1. Premises and conventions

The quantity sought is the derivative coupling d_IJ = ⟨Ψ_I|Ψ_J′⟩ between two singlet excited states in configuration interaction with single excitations (CIS), the Tamm–Dancoff form of time-dependent Hartree–Fock theory. A prime denotes the derivative with respect to one nuclear coordinate R at fixed electron coordinates.

(a) The Hamiltonian is spin-free, with one-electron matrix h and two-electron integrals (pq|rs) in chemists' notation. The orbitals φ_p = Σ_μ χ_μ C_μp are real and orthonormal. They span the space of the real, linearly independent basis functions χ_μ, which may depend on R. Indices i, j, k label occupied orbitals, a, b, c virtual ones, and p, q, r, s either kind.

(b) At every R the reference Φ_0 is a closed-shell Hartree–Fock determinant, so the Fock matrix obeys F_ai = 0. The orbitals need not be canonical. The orbital Hessian M of Section 6 is nonsingular.

(c) Basis functions, orbitals and amplitudes are differentiable in R. The excitation energies differ: Δ = ω_J − ω_I ≠ 0.

For two matrices write D·N = Σ_pq D_pq N_pq. Let P be the projector on the occupied orbitals, with P_ij = δ_ij and zeros elsewhere. Define

g_pq[D] = Σ_rs [2(pq|rs) − (pr|qs)] D_rs,  F = h + g[P].  (1)

The permutational symmetry of the integrals gives D·g[N] = N·g[D]. With the spin-summed excitation operators E_pq, the states are

Ψ_I = Σ_ia Xᴵ_ia Φ_ia,  Φ_ia = E_ai Φ_0/√2.  (2)

The Slater–Condon rules give the symmetric matrix of the Hamiltonian minus the reference energy:

A_ia,jb = δ_ij F_ab − δ_ab F_ij + 2(ia|jb) − (ij|ab).  (3)

The real amplitudes obey AXᴵ = ω_I Xᴵ and Xᴵ·Xᴶ = δ_IJ. In matrix products, X is a square matrix over all orbitals with the elements X_ia and zeros elsewhere.

2. Derivatives of amplitudes and configurations

The configurations are orthonormal, so the product rule applied to (2) gives

d_IJ = Xᴵ·Xᴶ′ + Σ_ia,jb Xᴵ_ia Xᴶ_jb ⟨Φ_ia|Φ_jb′⟩.

For the first term, differentiate AXᴶ = ω_J Xᴶ and project on Xᴵ. The symmetry of A and Xᴵ·Xᴶ = 0 leave

Xᴵ·A′Xᴶ + ω_I Xᴵ·Xᴶ′ = ω_J Xᴵ·Xᴶ′,

so that Xᴵ·Xᴶ′ = Xᴵ·A′Xᴶ/Δ.

For the second term, put τ_pq = ⟨φ_p|φ_q′⟩. Differentiating ⟨φ_p|φ_q⟩ = δ_pq shows that τ is antisymmetric. The derivative of a determinant is a sum of determinants, each with one orbital replaced by its derivative. Any part of φ_q′ outside the orbital space gives a determinant orthogonal to Φ_ia. Inside this space the derivative acts as the operator Σ_pq τ_pq E_pq. The commutator [E_pq, E_bj] = δ_qb E_pj − δ_pj E_bq yields

⟨Φ_ia|E_pq|Φ_jb⟩ = δ_ij δ_pa δ_qb − δ_ab δ_pj δ_qi + 2δ_ij δ_ab P_pq.

The last term drops out of the sum because τ_kk = 0. Hence ⟨Φ_ia|Φ_jb′⟩ = δ_ij τ_ab − δ_ab τ_ji, and

d_IJ = Xᴵ·A′Xᴶ/(ω_J − ω_I) + Σ_iab Xᴵ_ia Xᴶ_ib ⟨φ_a|φ_b′⟩ − Σ_ija Xᴵ_ia Xᴶ_ja ⟨φ_j|φ_i′⟩.  (4)

Introduce the transition density matrix

γ = (Xᴵ)ᵀXᴶ − Xᴶ(Xᴵ)ᵀ.  (5)

Its elements are γ_ab = Σ_i Xᴵ_ia Xᴶ_ib and γ_ji = −Σ_a Xᴵ_ia Xᴶ_ja, and its occupied–virtual blocks vanish. The two sums in (4) together equal γ·τ.

3. Separating basis motion from orbital rotation

Write C′ = CU and σ_pq = Σ_μν C_μp ⟨χ_μ|χ_ν′⟩ C_νq. The product rule gives τ = U + σ. Split σ into the overlap derivative Sᴿ = σ + σᵀ and the antisymmetric part σᴬ = ½(σ − σᵀ). The antisymmetry of τ requires U + Uᵀ = −Sᴿ. Therefore

U = κ − ½Sᴿ,  τ = κ + σᴬ,  (6)

where the antisymmetric matrix κ holds the rates of rotation among the orbitals.

4. The derivative of A

Hold the amplitudes fixed and regard G = Xᴵ·AXᴶ as a function of C and of the basis integrals. By (1), (3) and (5),

G = γ·h + γ·g[P] + Xᴵ·g[Xᴶ].  (7)

Let a superscript R mean that the basis integrals are differentiated at fixed C. Then

Gᴿ = γ·Fᴿ + Xᴵ·gᴿ[Xᴶ],  Fᴿ = hᴿ + gᴿ[P].

Each of the matrices D = γ, P, Xᴵ, Xᴶ meets the basis integrals in the combination CDCᵀ. A change δC = Cu is thus equivalent to δD = uD + Duᵀ at fixed integrals. For any matrix N,

N·(uD + Duᵀ) = W(N, D)·u,  with W(N, D) = NDᵀ + NᵀD.

Varying the four matrices in (7) in turn gives δG = L·u, where

L = W(F, γ) + W(g[γ], P) + W(g[Xᴶ], Xᴵ) + W(g[Xᴵ], Xᴶ).  (8)

It follows that Xᴵ·A′Xᴶ = Gᴿ + L·U. Inserting this and (6) into (4),

d_IJ = (Gᴿ − ½L·Sᴿ + L·κ)/Δ + γ·κ + γ·σᴬ.  (9)

5. Cancellation of the internal rotations

Split κ = κ_in + κ_ov. The part κ_in holds the occupied–occupied and virtual–virtual blocks, and κ_ov holds the rest.

Since κ_in commutes with P, it leaves the occupied space and the Fock operator unchanged. Being a rotation, it also preserves the Kronecker deltas in (3). Each index of A therefore transforms like its orbital, and A_ia,jb changes at the rate

Σ_c (κ_ca A_ic,jb + κ_cb A_ia,jc) + Σ_k (κ_ki A_ka,jb + κ_kj A_ia,kb).

Define the antisymmetric matrix T_ia,jb = δ_ij κ_ab − δ_ab κ_ji. The rate above is TᵀA + AT = AT − TA, and Xᴵ·TXᴶ = γ·κ_in by (5). The eigenvalue equations give

L·κ_in = Xᴵ·(AT − TA)Xᴶ = (ω_I − ω_J) Xᴵ·TXᴶ = −Δ γ·κ_in.  (10)

Thus L·κ_in/Δ cancels γ·κ_in in (9), separately for the occupied and the virtual block. The coupling does not depend on how the orbitals are chosen within either set.

Because γ has no occupied–virtual block, γ·κ_ov = 0. With κ_ia = −κ_ai, the rotation term that remains in the numerator of (9) is

L·κ_ov = Σ_ai ℓ_ai κ_ai,  ℓ_ai = L_ai − L_ia.  (11)

6. The Z-vector

The rates κ_ai follow from premise (b), which implies F_ai′ = 0. Differentiating F in (1) gives

F′ = Fᴿ + UᵀF + FU + g[UP + PUᵀ].

Insert (6) and take the ai element. The part κ_in drops out, because it commutes with P and F_ai = 0. The result is the set of coupled-perturbed Hartree–Fock equations

Σ_bj M_ai,bj κ_bj = −Q_ai,  (12)

M_ai,bj = δ_ij F_ab − δ_ab F_ij + 4(ai|bj) − (ab|ij) − (aj|bi),

Q = Fᴿ − ½(SᴿF + FSᴿ) − ½g[SᴿP + PSᴿ].

Define the Z-vector by

Σ_bj M_ai,bj z_bj = ℓ_ai.  (13)

Since M is symmetric, Σ ℓ_ai κ_ai = Σ z_ai (Mκ)_ai = −Σ z_ai Q_ai. Equation (9) becomes the result

d_IJ = [Gᴿ − ½L·Sᴿ − Σ_ai z_ai Q_ai]/(ω_J − ω_I) + γ·σᴬ.  (14)

It holds under premises (a) to (c).

7. Consequences

Neither M nor ℓ contains a nuclear derivative. One occupied–virtual Z-vector per pair of states therefore serves all nuclear coordinates.

Exchanging I and J leaves G, and hence the bracket in (14), unchanged. It reverses Δ and transposes γ, so d_JI = −d_IJ.

For a nondegenerate state, the Hellmann–Feynman theorem gives ω_I′ = Xᴵ·A′Xᴵ. Setting J = I makes the right side of (10) vanish, and the bracket in (14) becomes the CIS gradient ω_I′. Coupling and gradient thus use the same equation (13) with different right sides.

For a Kohn–Sham reference, take (2) as the definition of the states and F as the Kohn–Sham matrix. The integrals in (3) become 2(ia|jb) + 2(ia|f_xc|jb) − c_x(ij|ab). Here c_x is the fraction of Fock exchange, and the adiabatic kernel f_xc is the second derivative of the remaining exchange–correlation energy with respect to the total density. This A is symmetric, and κ_in leaves the density unchanged, so (4) and (10) still hold. Equation (14) follows with Gᴿ taken from the new G, with L defined by δG = L·u, and with M and Q defined by F_ai′ = (Mκ)_ai + Q_ai.

8. Illustration: a model of the 3s and 3p Rydberg states of water

Take four electrons in four functions, all of symmetry a₁ in C₂ᵥ. The functions χ_1 and χ_2 stand for occupied valence orbitals, χ_3 for the 3s orbital and χ_4 for the 3p orbital along the twofold axis. R is a displacement along the symmetric stretch. All parameters below are assumed, and the results belong to the model.

• At R = 0 the χ_μ are orthonormal and are the canonical orbitals, with energies ε_1 to ε_4 of −20, −14, −3 and −1 eV. This fixes h(0) = diag(ε) − g[P].

• The two-electron integrals are (μν|λρ) = (K_0 + K_1 R) v_μν v_λρ, with K_0 = 10 eV and K_1 = −1 eV/Å. The diagonal elements are v_11 = v_22 = 1, v_33 = 0.4 and v_44 = 0.3. For μ ≠ ν, v_μν = 0.1/|μ − ν|.

• The off-diagonal elements of h in the basis χ change at the rate 2 eV/Å, and the diagonal ones are constant.

• The basis moves as χ_ν(R) = χ_ν(0) + sR Σ_(μ<ν) χ_μ(0), with s = 0.1 Å⁻¹. At R = 0, σ_μν therefore equals s for μ < ν and zero otherwise.

At R = 0 the two lowest eigenvalues of (3) are ω_I = 6.922 eV and ω_J = 10.300 eV, so Δ = 3.378 eV. State I is the 3s state, with weight 0.920 on the excitation 2→3. State J is the 3p state, with weight 0.920 on 2→4. The signs are fixed by taking these two amplitudes positive. The lowest eigenvalue of M is 7.05 eV, so M is nonsingular. Equations (8), (12) and (13) give:

i→a | Xᴵ_ia | Xᴶ_ia | z_ai | Q_ai (eV/Å)
1→3 | 0.0519 | 0.0023 | 0.0076 | 3.353
1→4 | 0.0172 | 0.0435 | 0.0119 | 3.203
2→3 | 0.9590 | -0.2792 | 0.0314 | 2.815
2→4 | 0.2782 | 0.9592 | -0.0740 | 2.825

The four contributions to (14), in Å⁻¹, are:

Integral derivatives, Gᴿ/Δ: 0.4400
Overlap derivative, −½L·Sᴿ/Δ: 0.1003
Orbital relaxation, −Σ z_ai Q_ai/Δ: 0.0169
Antisymmetric basis term, γ·σᴬ: 0.0494

To check the cancellation, take κ_ai from (12) and add the assumed internal rates κ_12 = 0.5 Å⁻¹ and κ_34 = 1 Å⁻¹. They contribute -0.9936 Å⁻¹ to the first term of (4) and 0.9936 Å⁻¹ to its two sums. Now diagonalise A with the orbitals so rotated at R = ±0.0001 Å, and evaluate ⟨Ψ_I(0)|Ψ_J(R)⟩ from determinants of orbital overlaps. The central difference is 0.60656 Å⁻¹. It agrees with the sum of the four contributions, which is the 3s–3p coupling of the model:

d_IJ = 0.60656 Å⁻¹.

The plot below shows the first term of (4), its two sums γ·τ and their total at R = 0 as the internal rate κ_34 is varied, with κ_12 = 0.5 Å⁻¹ and all other parameters fixed. The two parts are linear in κ_34 with opposite slopes, as (10) requires, so either can be given any value, or either sign, by the choice of virtual orbitals. Their total does not depend on this choice and stays at 0.60656 Å⁻¹.

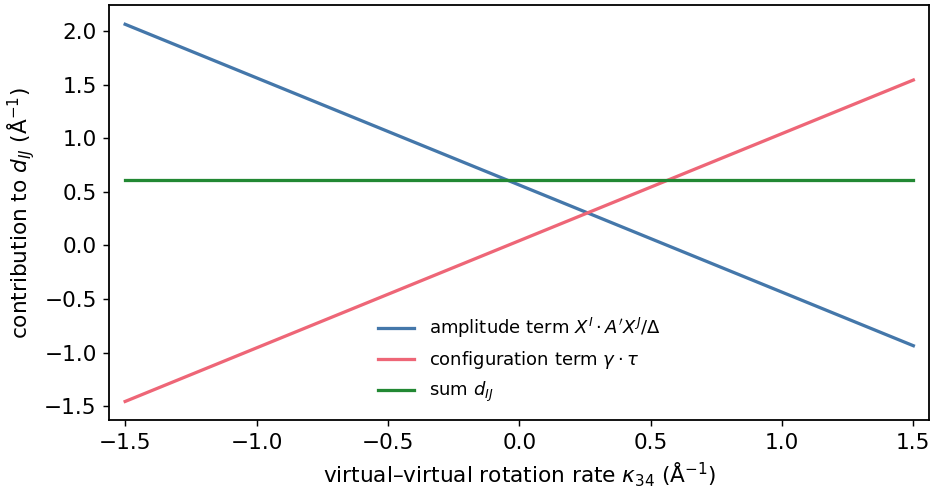

